\section{Regular-solution solid--vapour isotherm for mixed group V alloys}

The antimony fraction $x$ of a solid $\mathrm{InAs}_{1-x}\mathrm{Sb}_x$ in equilibrium with a vapour containing $\mathrm{As_4}$ and $\mathrm{Sb_4}$ obeys
\begin{equation}
\ln\frac{x}{1-x}+\frac{W(1-2x)}{RT}=\ln K+\frac14\ln\frac{p_{\mathrm{Sb_4}}}{p_{\mathrm{As_4}}} .
\label{eq:result}
\end{equation}
Here $W$ is the interaction parameter of the solid, in energy per mole of formula units, and $K$ is the equilibrium constant of the exchange reaction
\begin{equation}
\mathrm{InAs(s)}+\tfrac14\,\mathrm{Sb_4(g)}\;\rightleftharpoons\;\mathrm{InSb(s)}+\tfrac14\,\mathrm{As_4(g)} .
\label{eq:reaction}
\end{equation}
The derivation builds the Gibbs energy of the solid, extracts the chemical potentials of its two components, and equates the Gibbs energy change of the exchange reaction to zero.

\subsection{Premises and conventions}

\begin{enumerate}
\item The solid has a full indium sublattice and a full group V sublattice. Each group V site holds one As or one Sb atom. One mole of solid means one mole of formula units, hence one mole of group V sites.
\item As and Sb occupy the group V sites at random. The energy of the solid is a sum over nearest-neighbour In--V bonds and over nearest pairs of group V sites, with fixed energies for each kind of bond and pair.
\item All other contributions to the molar Gibbs energy of the solid are linear in $x$. In particular, the volume of mixing is zero and the solid is free of misfit strain.
\item The vapour is an ideal gas mixture. It is a reservoir: its temperature and partial pressures stay fixed while atoms are exchanged with the solid. This is the meaning of excess tetramers here.
\item The alloy is a single condensed phase, unless two coexisting alloys are named explicitly.
\end{enumerate}

The reference state of each solid component is the pure binary, in the crystal structure of the alloy, at the temperature $T$ and total pressure of the reactor. Its molar Gibbs energy is written $\mu^\circ_{\mathrm{InAs}}$ or $\mu^\circ_{\mathrm{InSb}}$. The reference state of each gas is the pure ideal gas at $T$ and a standard pressure $p^\circ$.

\subsection{Gibbs energy of the solid}

\paragraph{Energy of mixing.} Every group V atom has four indium neighbours, so the number of In--As bonds is proportional to $1-x$ and the number of In--Sb bonds to $x$. The bond energy is therefore linear in $x$ and contributes nothing to mixing.

Let each group V site have $z$ nearest sites on its own sublattice. One mole then contains $N_Az/2$ pairs, the factor $1/2$ preventing double counting. Under random occupation, a pair is As--As with probability $(1-x)^2$, Sb--Sb with probability $x^2$, and mixed with probability $2x(1-x)$. With pair energies $\varepsilon_{AA}$, $\varepsilon_{BB}$ and $\varepsilon_{AB}$, where $A$ is As and $B$ is Sb, the pair energy is
\begin{equation}
E=\frac{N_Az}{2}\left[(1-x)^2\varepsilon_{AA}+x^2\varepsilon_{BB}+2x(1-x)\varepsilon_{AB}\right].
\end{equation}
Substituting $(1-x)^2=(1-x)-x(1-x)$ and $x^2=x-x(1-x)$ gives
\begin{equation}
E=\frac{N_Az}{2}\left[(1-x)\varepsilon_{AA}+x\varepsilon_{BB}\right]+Wx(1-x),
\end{equation}
\begin{equation}
W=N_Az\left[\varepsilon_{AB}-\frac{\varepsilon_{AA}+\varepsilon_{BB}}{2}\right].
\end{equation}
The first term of $E$ belongs to the unmixed binaries. The energy of mixing is $Wx(1-x)$. A positive $W$ means that mixed pairs cost more energy than the mean of the like pairs.

\paragraph{Entropy of mixing.} For $N$ group V sites, the number of arrangements is $N!/[(xN)!\,((1-x)N)!]$. Boltzmann's relation $S=k_B\ln\Omega$ and Stirling's formula $\ln N!=N\ln N-N+o(N)$ give, for $N\to\infty$,
\begin{equation}
\frac{S_{\mathrm{mix}}}{Nk_B}=-x\ln x-(1-x)\ln(1-x).
\end{equation}
The terms $N\ln N$ and $-N$ cancel because the two occupation numbers add up to $N$. For one mole, $Nk_B=R$.

\paragraph{Sum.} Since the volume of mixing is zero, the Gibbs energy of mixing is the energy of mixing minus $TS_{\mathrm{mix}}$. The molar Gibbs energy is
\begin{equation}
\begin{aligned}
G_m(x)={}&(1-x)\mu^\circ_{\mathrm{InAs}}+x\mu^\circ_{\mathrm{InSb}}\\
&+RT\left[x\ln x+(1-x)\ln(1-x)\right]+Wx(1-x).
\end{aligned}
\label{eq:Gm}
\end{equation}

\subsection{Chemical potentials in the solid}

Let the solid contain $n_A$ moles of InAs and $n_B$ moles of InSb, with $n=n_A+n_B$ and $x=n_B/n$. Multiplying \eqref{eq:Gm} by $n$ gives the extensive Gibbs energy
\begin{equation}
\begin{aligned}
G={}&n_A\mu^\circ_{\mathrm{InAs}}+n_B\mu^\circ_{\mathrm{InSb}}\\
&+RT\left[n_A\ln\frac{n_A}{n}+n_B\ln\frac{n_B}{n}\right]+W\frac{n_An_B}{n}.
\end{aligned}
\end{equation}
The chemical potential of InSb is the derivative with respect to $n_B$ at fixed $n_A$, $T$ and pressure. The logarithmic bracket has the derivative
\begin{equation}
-\frac{n_A}{n}+\ln\frac{n_B}{n}+1-\frac{n_B}{n}=\ln x ,
\end{equation}
because $n_A+n_B=n$. The interaction term has the derivative
\begin{equation}
W\left(\frac{n_A}{n}-\frac{n_An_B}{n^2}\right)=W\frac{n_A^2}{n^2}=W(1-x)^2 .
\end{equation}
The same calculation with the labels exchanged gives the other component:
\begin{align}
\mu_{\mathrm{InSb}}&=\mu^\circ_{\mathrm{InSb}}+RT\ln x+W(1-x)^2,\label{eq:muB}\\
\mu_{\mathrm{InAs}}&=\mu^\circ_{\mathrm{InAs}}+RT\ln(1-x)+Wx^2.\label{eq:muA}
\end{align}
With activities defined by $\mu_i=\mu_i^\circ+RT\ln a_i$, this reads
\begin{equation}
a_{\mathrm{InSb}}=x\,e^{W(1-x)^2/RT},\qquad
a_{\mathrm{InAs}}=(1-x)\,e^{Wx^2/RT}.
\label{eq:activities}
\end{equation}

The exchange reaction needs the difference of the two potentials. Since $(1-x)^2-x^2=1-2x$,
\begin{equation}
\mu_{\mathrm{InSb}}-\mu_{\mathrm{InAs}}=\mu^\circ_{\mathrm{InSb}}-\mu^\circ_{\mathrm{InAs}}+RT\ln\frac{x}{1-x}+W(1-2x).
\label{eq:difference}
\end{equation}

\subsection{Equilibrium with the vapour}

Let reaction \eqref{eq:reaction} advance by $d\xi$ moles. The solid loses $d\xi$ of InAs and gains $d\xi$ of InSb, while the vapour loses $d\xi/4$ of $\mathrm{Sb_4}$ and gains $d\xi/4$ of $\mathrm{As_4}$. At fixed temperature and total pressure, equilibrium requires $dG_{\mathrm{tot}}=0$ for either sign of $d\xi$, hence
\begin{equation}
\mu_{\mathrm{InSb}}-\mu_{\mathrm{InAs}}+\frac14\left(\mu_{\mathrm{As_4}}-\mu_{\mathrm{Sb_4}}\right)=0 .
\label{eq:balance}
\end{equation}
For the ideal gases, $\mu_j=\mu_j^\circ+RT\ln(p_j/p^\circ)$. The standard pressure cancels in the difference:
\begin{equation}
\mu_{\mathrm{As_4}}-\mu_{\mathrm{Sb_4}}=\mu^\circ_{\mathrm{As_4}}-\mu^\circ_{\mathrm{Sb_4}}-RT\ln\frac{p_{\mathrm{Sb_4}}}{p_{\mathrm{As_4}}}.
\label{eq:gas}
\end{equation}
The standard Gibbs energy of the exchange reaction and its equilibrium constant are
\begin{equation}
\Delta G^\circ=\mu^\circ_{\mathrm{InSb}}-\mu^\circ_{\mathrm{InAs}}+\frac14\left(\mu^\circ_{\mathrm{As_4}}-\mu^\circ_{\mathrm{Sb_4}}\right),\qquad
\ln K=-\frac{\Delta G^\circ}{RT}.
\label{eq:K}
\end{equation}
Inserting \eqref{eq:difference} and \eqref{eq:gas} into \eqref{eq:balance} gives
\begin{equation}
\Delta G^\circ+RT\ln\frac{x}{1-x}+W(1-2x)-\frac{RT}{4}\ln\frac{p_{\mathrm{Sb_4}}}{p_{\mathrm{As_4}}}=0 .
\end{equation}
Division by $RT$ and use of \eqref{eq:K} yield \eqref{eq:result}.

The derivation uses the labels In, As and Sb without any property specific to these elements. It therefore holds for other mixed group V alloys that satisfy the same premises. For $\mathrm{GaAs}_{1-x}\mathrm{P}_x$, replace In by Ga and Sb by P throughout, including in $K$ and $W$.

\subsection{Which root is the equilibrium composition}

Define the dimensionless quantities
\begin{equation}
w=\frac{W}{RT},\qquad r=\frac{p_{\mathrm{Sb_4}}}{p_{\mathrm{As_4}}},\qquad L=\ln K+\frac14\ln r ,
\end{equation}
\begin{equation}
f(x)=\ln\frac{x}{1-x}+w(1-2x).
\end{equation}
The isotherm is $f(x)=L$. Stationarity alone does not distinguish a minimum of the Gibbs energy from a maximum, so the total Gibbs energy is needed as a function of $x$.

Start from one mole of pure InAs and convert a fraction $x$ of it. This consumes $x/4$ moles of $\mathrm{Sb_4}$ and releases $x/4$ moles of $\mathrm{As_4}$ at fixed partial pressures. From \eqref{eq:Gm}, \eqref{eq:gas} and \eqref{eq:K}, the total change divided by $RT$ is
\begin{equation}
\Phi(x)=x\ln x+(1-x)\ln(1-x)+wx(1-x)-Lx .
\label{eq:Phi}
\end{equation}
Its derivative is $\Phi'(x)=f(x)-L$. It tends to $-\infty$ at $x\to0$ and to $+\infty$ at $x\to1$, so the minimum lies inside the interval and satisfies the isotherm.

The slope of $f$ is
\begin{equation}
f'(x)=\frac{1}{x(1-x)}-2w .
\label{eq:slope}
\end{equation}
The product $x(1-x)$ is largest at $x=1/2$, where it equals $1/4$. The smallest slope is therefore $4-2w$, and two cases follow.

\paragraph{Case $w\le2$.} The function $f$ increases strictly from $-\infty$ to $+\infty$. Each pressure ratio gives one composition. In terms of temperature, for $W>0$, the condition is
\begin{equation}
T\ge T_c=\frac{W}{2R}.
\label{eq:Tc}
\end{equation}

\paragraph{Case $w>2$.} The slope vanishes at
\begin{equation}
x_\pm=\frac12\left(1\pm\sqrt{1-\frac2w}\right)
\end{equation}
and is negative between these points. Since $f(1/2)=0$ and $f(1-x)=-f(x)$, the local maximum $f(x_-)$ is positive and the local minimum is $f(x_+)=-f(x_-)$. For $|L|<f(x_-)$ the isotherm has three roots.

Equation \eqref{eq:Phi} selects among them. Its part without $L$ is symmetric about $x=1/2$, so
\begin{equation}
\Phi(1-x)-\Phi(x)=-L(1-2x).
\end{equation}
For $L>0$, every $x<1/2$ has a mirror composition of lower Gibbs energy, and the equilibrium solid has $x>1/2$. For $L<0$ it has $x<1/2$. At $L=0$ the two outer roots have equal Gibbs energy, and two alloys of compositions $x$ and $1-x$ coexist with the same vapour.

\subsection{Working forms and limits}

\paragraph{Pressure ratio for a target composition.} Solving \eqref{eq:result} for $r$ gives
\begin{equation}
r=K^{-4}\left(\frac{x}{1-x}\right)^4 e^{4w(1-2x)} .
\label{eq:inverse}
\end{equation}
The fourth power comes from the four atoms in each vapour molecule. At $x=1/2$ the interaction term vanishes and $r=K^{-4}$.

\paragraph{Ideal solution.} For $w=0$ the isotherm can be solved for $x$:
\begin{equation}
x_{\mathrm{id}}=\frac{Kr^{1/4}}{1+Kr^{1/4}} .
\label{eq:ideal}
\end{equation}
For $0<w\le2$ and $L<0$, the root satisfies $x<1/2$, because $f$ increases and $f(1/2)=0$. The term $w(1-2x)$ is then positive, so $\ln[x/(1-x)]<L$ and $x<x_{\mathrm{id}}$. A positive interaction parameter thus lowers the content of the minority component.

\paragraph{Dilute antimony.} As $r\to0$, $L\to-\infty$ and $x\to0$. Equation \eqref{eq:result} then gives
\begin{equation}
\frac{x}{r^{1/4}}\to K e^{-w}.
\end{equation}

\paragraph{Sensitivity.} Differentiating $f(x)=\ln K+\frac14\ln r$ at fixed $T$ gives, where $f'(x)\ne0$,
\begin{equation}
\frac{dx}{d\ln r}=\frac{1}{4}\left[\frac{1}{x(1-x)}-2w\right]^{-1}.
\label{eq:sensitivity}
\end{equation}

\paragraph{Dimer pressures.} If the vapour also holds dimers in equilibrium with the tetramers, let $D_j=p_{j_2}^2/(p_{j_4}p^\circ)$ be the constant of $j_4\rightleftharpoons2j_2$ for $j=\mathrm{As},\mathrm{Sb}$. Eliminating the tetramer pressures gives
\begin{equation}
\frac14\ln\frac{p_{\mathrm{Sb_4}}}{p_{\mathrm{As_4}}}=\frac12\ln\frac{p_{\mathrm{Sb_2}}}{p_{\mathrm{As_2}}}+\frac14\ln\frac{D_{\mathrm{As}}}{D_{\mathrm{Sb}}} .
\end{equation}
The prefactor of the pressure logarithm changes from $1/4$ to $1/2$, and the constant changes with it. The composition stays the same, because both forms describe the same equilibrium.

\subsection{Numerical illustration: a model InAsSb alloy at 500 °C}

The temperature is $T=$ 773.15 K. The vapour is prescribed to have $p_{\mathrm{As_4}}=$ 0.002 Pa and $p_{\mathrm{Sb_4}}=$ 0.2 Pa, with no other group V species. The model alloy has an assumed interaction parameter $W=$ 10 kJ/mol and an assumed standard exchange energy $\Delta G^\circ=$ 15 kJ/mol at this temperature. The resulting composition belongs to this model.

\paragraph{Step 1: number of roots.} Equation \eqref{eq:Tc} gives $T_c=$ 601 K. The chosen temperature is higher, so the isotherm has one root.

\paragraph{Step 2: constants.} The inputs give $w=$ 1.556, $K=$ 0.09696 and $r=$ 100. The right-hand side of \eqref{eq:result} is $L=$ $-1.182$.

\paragraph{Step 3: composition.} Numerical solution of $f(x)=L$ gives
\begin{equation}
x=0.07570.
\end{equation}
The ideal formula \eqref{eq:ideal} gives $x_{\mathrm{id}}=$ 0.2347 for the same vapour. The positive interaction parameter lowers the antimony fraction by a factor of 3.10. Antimony makes up a fraction $r/(1+r)=$ 0.990 of the group V atoms in the vapour.

The pressure ratio $r$ is varied in the plot of the solid composition, with the temperature held at 500 °C, $W$ at 10 kJ/mol for the regular solution and zero for the ideal one, and $\Delta G^\circ$ at 15 kJ/mol for both. The two curves cross at $x=1/2$, where $r=K^{-4}=$ 1.13 × 10⁴. The regular solution has less antimony than the ideal one below this ratio and more above it, so its composition changes more steeply around the crossing.

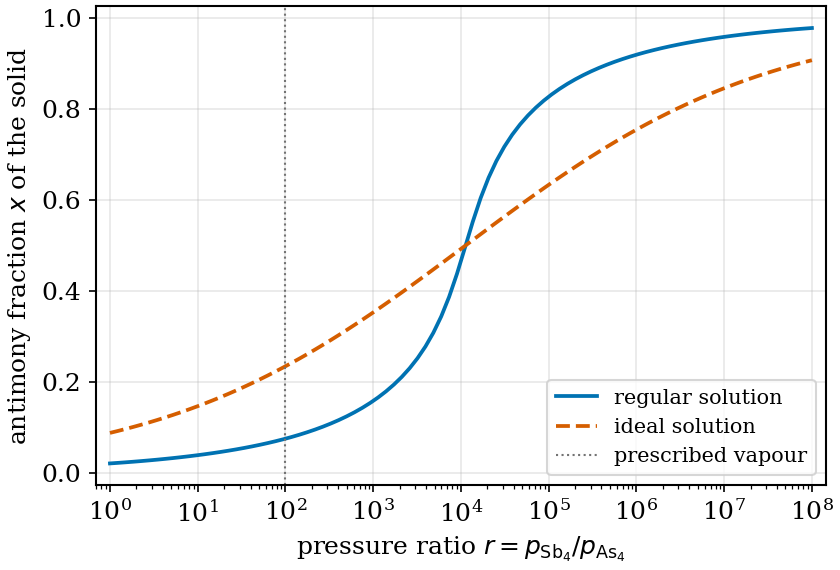

\paragraph{Step 4: check through the activities.} Equation \eqref{eq:activities} gives $a_{\mathrm{InSb}}=$ 0.2860 and $a_{\mathrm{InAs}}=$ 0.9326. The reaction quotient $(a_{\mathrm{InSb}}/a_{\mathrm{InAs}})\,r^{-1/4}$ is 0.09696, which equals $K$ as equilibrium requires.

\paragraph{Step 5: sensitivity.} Equation \eqref{eq:sensitivity} gives $dx/d\ln r=$ 0.0224. Multiplying the pressure ratio by 1.01 therefore raises $x$ by 2.22 × 10⁻⁴ to first order in the change of $\ln r$.